\section*{Word-length limit of a parallel flash content-addressable row}

\subsection*{Set-up and conventions}

I take one row of a charge-trap content-addressable memory. It has $N$ cells, all connected in parallel between a match line at voltage $V$ and a grounded source line. The charge trapped in a cell sets its threshold voltage, and the search word sets the gate voltages. My convention is that a cell which agrees with its search bit blocks, and a cell which disagrees conducts. A ``cell'' means everything that stands between the two lines for one position of the word.

The quantities are as follows.
\begin{itemize}
\item $I_{\mathrm{off}}>0$ is the current of a matching cell at line voltage $V$.
\item $I_{\mathrm{on}}=R\,I_{\mathrm{off}}$ is the current of a mismatching cell at the same voltage, with $R>1$.
\item $I_0$ is the match-line current when all $N$ cells match.
\item $I_1$ is the match-line current when one cell mismatches and $N-1$ match.
\item $M>1$ is the smallest ratio $I_1/I_0$ that I accept.
\end{itemize}

The claim to be derived is
\begin{equation}
\frac{I_1}{I_0}\ge M
\quad\Longleftrightarrow\quad
N\le\frac{R-1}{M-1}.
\label{eq:claim}
\end{equation}
For the row in hand $R=1000$ and $M=5$. I derive \eqref{eq:claim} twice: first by adding currents at a fixed voltage, then by following the energy of an isolated, precharged line.

\subsection*{Route A: adding currents at a fixed line voltage}

I hold the line at $V$. Kirchhoff's current law makes the line current the sum of the cell currents. With every cell matching,
\begin{equation}
I_0=N I_{\mathrm{off}} .
\label{eq:match}
\end{equation}
Now I let one cell disagree. Its current changes from $I_{\mathrm{off}}$ to $R I_{\mathrm{off}}$, and the other $N-1$ currents stay as they were because their gate and line voltages are unchanged:
\begin{equation}
I_1=R I_{\mathrm{off}}+(N-1)I_{\mathrm{off}}
   =I_0+(R-1)I_{\mathrm{off}} .
\label{eq:mismatch}
\end{equation}
The added current is $(R-1)I_{\mathrm{off}}$ and not $R I_{\mathrm{off}}$, since the mismatching cell already carried its off current in the full match. Dividing \eqref{eq:mismatch} by \eqref{eq:match} gives
\begin{equation}
\rho(N)\equiv\frac{I_1}{I_0}=1+\frac{R-1}{N}.
\label{eq:ratio}
\end{equation}
The off current has cancelled, so the ratio depends on $R$ and $N$ alone. It starts at $\rho(1)=R$ and falls as cells are added.

I now impose $\rho(N)\ge M$. Subtracting 1 from both sides gives
\begin{equation}
\frac{R-1}{N}\ge M-1 .
\end{equation}
Both $N$ and $M-1$ are positive, so I may multiply by $N$ and divide by $M-1$ without turning the inequality round:
\begin{equation}
N\le\frac{R-1}{M-1}.
\label{eq:boundA}
\end{equation}
Each step can be reversed. The condition is therefore sufficient as well as necessary, which is \eqref{eq:claim}.

Since $N$ is a whole number, the longest admissible row is
\begin{equation}
N_{\max}=\left\lfloor\frac{R-1}{M-1}\right\rfloor ,
\label{eq:floor}
\end{equation}
provided $R\ge M$. If $R<M$, the right-hand side of \eqref{eq:boundA} is below 1 and no row length qualifies.

\paragraph{Numbers for this row.} I insert the two data:
\begin{equation}
\frac{R-1}{M-1}=\frac{1000-1}{5-1}=249.75,
\qquad N_{\max}=249.
\end{equation}
I check both sides of the edge, with currents in units of $I_{\mathrm{off}}$:
\begin{center}
\begin{tabular}{cccc}
$N$ & $I_0/I_{\mathrm{off}}$ & $I_1/I_{\mathrm{off}}$ & $I_1/I_0$\\
\hline
$249$ & $249$ & $1248$ & $5.012$\\
$250$ & $250$ & $1249$ & $4.996$
\end{tabular}
\end{center}
The first row of the table meets $M=5$ and the second misses it, so one more cell breaks the requirement.

Imposing $\rho(N)\ge M$ on \eqref{eq:ratio} keeps the part of the curve that lies on or above the level $M$. The plot shows $\rho(N)$ at fixed $R=1000$, with $N$ drawn as a continuous variable and both axes logarithmic. The ratio falls from $R$ at a single cell and meets $M=5$ at $N=249.75$; every longer row lies below the requirement.

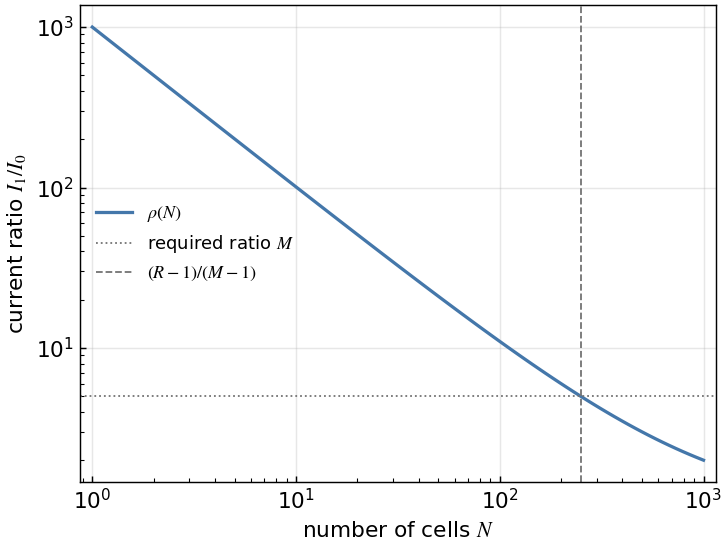

\paragraph{More than one mismatch.} With $k$ mismatching cells the same sum gives
\begin{equation}
\frac{I_k}{I_0}=\frac{kR+(N-k)}{N}=1+\frac{k(R-1)}{N}.
\label{eq:k}
\end{equation}
This grows with $k$. A row that separates one mismatch from a full match by the factor $M$ therefore separates every larger number of mismatches by at least that factor. The single mismatch is the case that sets the word length.

\paragraph{Where to put the reference current.} I want a reference $I_{\mathrm{ref}}$ between $I_0$ and $I_1$. The two margins are $I_{\mathrm{ref}}/I_0$ and $I_1/I_{\mathrm{ref}}$, and their product is $\rho$ whatever $I_{\mathrm{ref}}$ is. The smaller margin is thus at most $\sqrt{\rho}$, and it reaches this value when the two are equal:
\begin{equation}
I_{\mathrm{ref}}=\sqrt{I_0I_1}.
\end{equation}
At $N=N_{\max}$ each margin is then a factor of $2.24$.

\paragraph{Longer words.} Suppose I need a word of $512$ cells. Solving \eqref{eq:boundA} for $R$ gives the cell ratio that one undivided row would need:
\begin{equation}
R\ge 1+N(M-1)=2049.
\end{equation}
The alternative at $R=1000$ is to cut the word into separately sensed segments and to report a match when all segments match. A word with a mismatch has at least one segment with a mismatch, so it suffices that each segment obeys \eqref{eq:boundA}. The number of segments is the smallest whole number not below $512/N_{\max}$, which is $3$. If I divide the cells as evenly as possible, the longest segment has $171$ cells, and a single mismatch in it raises its current by the factor $6.84$.

\subsection*{Route B: energy balance of a precharged line}

Here I do not add cell currents. I precharge the match line to $V$, disconnect it from its supply at time $t=0$, and let the cells discharge it while the gate voltages stay fixed. The line has a constant capacitance $C$, the same for both search results. I model a matching cell as a constant conductance $g$ and a mismatching cell as a constant conductance $Rg$, so that the on/off current ratio at any common voltage is $R$.

Seen from the match line, a source-free network of constant conductances draws a current proportional to the line voltage $v$. I call the constant of proportionality $G$ and leave it unknown for the moment. It is $G_0$ for the full match and $G_1$ for the single mismatch. The capacitor supplies this current, hence
\begin{equation}
C\frac{dv}{dt}=-Gv,
\qquad
v(t)=V e^{-Gt/C}.
\label{eq:decay}
\end{equation}

Next I need the heat released in the cells. A cell of conductance $g_j$ sits directly across the line, so its power is $g_jv^2$ and its total heat is $g_ju$, where
\begin{equation}
u=\int_0^\infty v^2\,dt
 =V^2\int_0^\infty e^{-2Gt/C}\,dt
 =\frac{CV^2}{2G}.
\label{eq:u}
\end{equation}
The integral $u$ is common to all cells of the row, because they share one voltage history. It differs between the two search results, so I write $u_0$ for the full match and $u_1$ for the single mismatch.

The line starts with the energy $CV^2/2$ and ends with none. The cells are the only place where the energy can go, so energy conservation gives, for the two search results,
\begin{align}
N g\,u_0&=\tfrac12 CV^2, \label{eq:e0}\\
\bigl[(N-1)g+Rg\bigr]u_1&=\tfrac12 CV^2. \label{eq:e1}
\end{align}
The right-hand sides are equal, because the precharge does not depend on the search result. Equating the left-hand sides and dividing by $g$,
\begin{equation}
\frac{u_0}{u_1}=\frac{N-1+R}{N}.
\label{eq:uratio}
\end{equation}

It remains to connect $u$ with the current. By \eqref{eq:u}, $u$ is inversely proportional to $G$, and at a common line voltage the line current is proportional to $G$. Therefore
\begin{equation}
\frac{I_1}{I_0}=\frac{G_1}{G_0}=\frac{u_0}{u_1}=\frac{N-1+R}{N}.
\label{eq:ratioB}
\end{equation}
The requirement $I_1/I_0\ge M$ becomes, after multiplication by the positive number $N$,
\begin{equation}
N-1+R\ge MN .
\end{equation}
I collect the terms in $N$ on one side:
\begin{equation}
R-1\ge (M-1)N .
\end{equation}
Division by $M-1>0$ gives
\begin{equation}
N\le\frac{R-1}{M-1},
\label{eq:boundB}
\end{equation}
and again every step can be reversed. For $R=1000$ and $M=5$ the longest row is $N_{\max}=249$, as in Route A.

\paragraph{What the energy picture adds.} The mismatching cell and a matching cell in the same row release heat in the ratio $R:1$. The share of the stored energy that ends up in the mismatching cell is
\begin{equation}
s=\frac{R}{N-1+R}.
\end{equation}
At $N=N_{\max}$ this is $80.1$ per cent. The rest is released in the matching cells, and this share grows as the row gets longer.

\paragraph{The same limit for a timed read.} From \eqref{eq:decay}, the time in which the line falls from $V$ to a chosen level $fV$, with $0<f<1$, is
\begin{equation}
t_f=\frac{C}{G}\ln\frac1f .
\end{equation}
The ratio of the full-match time to the single-mismatch time is $G_1/G_0$, whatever $f$ is. If I sense the delay in place of the current and ask that a full match take at least $M$ times as long as a single mismatch, I obtain \eqref{eq:boundB} once more. At $N=N_{\max}$ the two times differ by the factor $5.012$.

\subsection*{What each route assumes}

\paragraph{Common to both.} All matching cells are alike and all mismatching cells are alike. Every cell sees the full line voltage, so the resistance of the match line and of the source line is set to zero. Nothing but the cells draws current from the line. The data satisfy $R>1$ and $M>1$.

\paragraph{Route A alone.} It uses Kirchhoff's current law in a steady state at one line voltage. It needs the two cell currents at that voltage and nothing about the shape of the current--voltage curves. The ratio $R$ in the bound is accordingly the ratio at the read voltage.

\paragraph{Route B alone.} It uses energy conservation, a constant line capacitance that is the same for both search results, and cells that act as constant conductances from $V$ down to zero. It does not use the sum of the cell currents.

I can drop the constant conductances if I balance the power at each instant and not the total energy. With cell currents $i_j(v)$ the balance reads
\begin{equation}
-Cv\frac{dv}{dt}=v\sum_j i_j(v).
\end{equation}
For $v>0$ I divide by $v$ and find that the line current $-C\,dv/dt$ equals $\sum_j i_j(v)$. If the on/off ratio is a function $R(v)$, the current ratio at line voltage $v$ is then $1+[R(v)-1]/N$, and \eqref{eq:boundB} holds with $R(v)$ in place of $R$.

\paragraph{If the cells are not alike.} Let the off currents be $i_j\le i_{\max}$ and let every on current be at least $a_{\min}>i_{\max}$. I compare a row with itself, once in full match and once with cell $m$, of on current $a_m$, mismatching:
\begin{equation}
\frac{I_1}{I_0}=1+\frac{a_m-i_m}{\sum_j i_j}
\ge 1+\frac{a_{\min}-i_{\max}}{N i_{\max}}
=1+\frac{R_{\mathrm w}-1}{N},
\qquad R_{\mathrm w}=\frac{a_{\min}}{i_{\max}} .
\end{equation}
The inequality holds because the numerator is at least $a_{\min}-i_{\max}$ and the denominator at most $Ni_{\max}$. Thus $N\le(R_{\mathrm w}-1)/(M-1)$ guarantees the factor $M$ for every position of the mismatch. As an example I assume that the weakest on current is $0.8$ times its nominal value and the largest off current $2$ times its nominal value. Then $R_{\mathrm w}=400$, and the guaranteed length in this model is $99$ cells.

\paragraph{If something else loads the line.} Let a constant leakage $\ell I_{\mathrm{off}}$, with $\ell\ge0$, flow in both search results. It adds to both currents, so
\begin{equation}
\frac{I_1}{I_0}=1+\frac{R-1}{N+\ell}\ge M
\quad\Longleftrightarrow\quad
N\le\frac{R-1}{M-1}-\ell .
\end{equation}
The leakage uses up word length as $\ell$ extra matching cells would. With an assumed $\ell=20$ the longest row has $229$ cells.

\paragraph{If a cell is a pair of transistors.} The ratio $R$ belongs to the whole cell. Let each cell have two parallel transistors, both off in a match and one of them on in a mismatch, with equal off currents and a single-transistor on/off ratio $r$. The cell currents are then in the ratio
\begin{equation}
R=\frac{r+1}{2},
\qquad\text{so}\qquad
N\le\frac{r-1}{2(M-1)} .
\end{equation}
If the value $1000$ were the ratio $r$ of one transistor and not that of the cell, the longest row would have $124$ cells.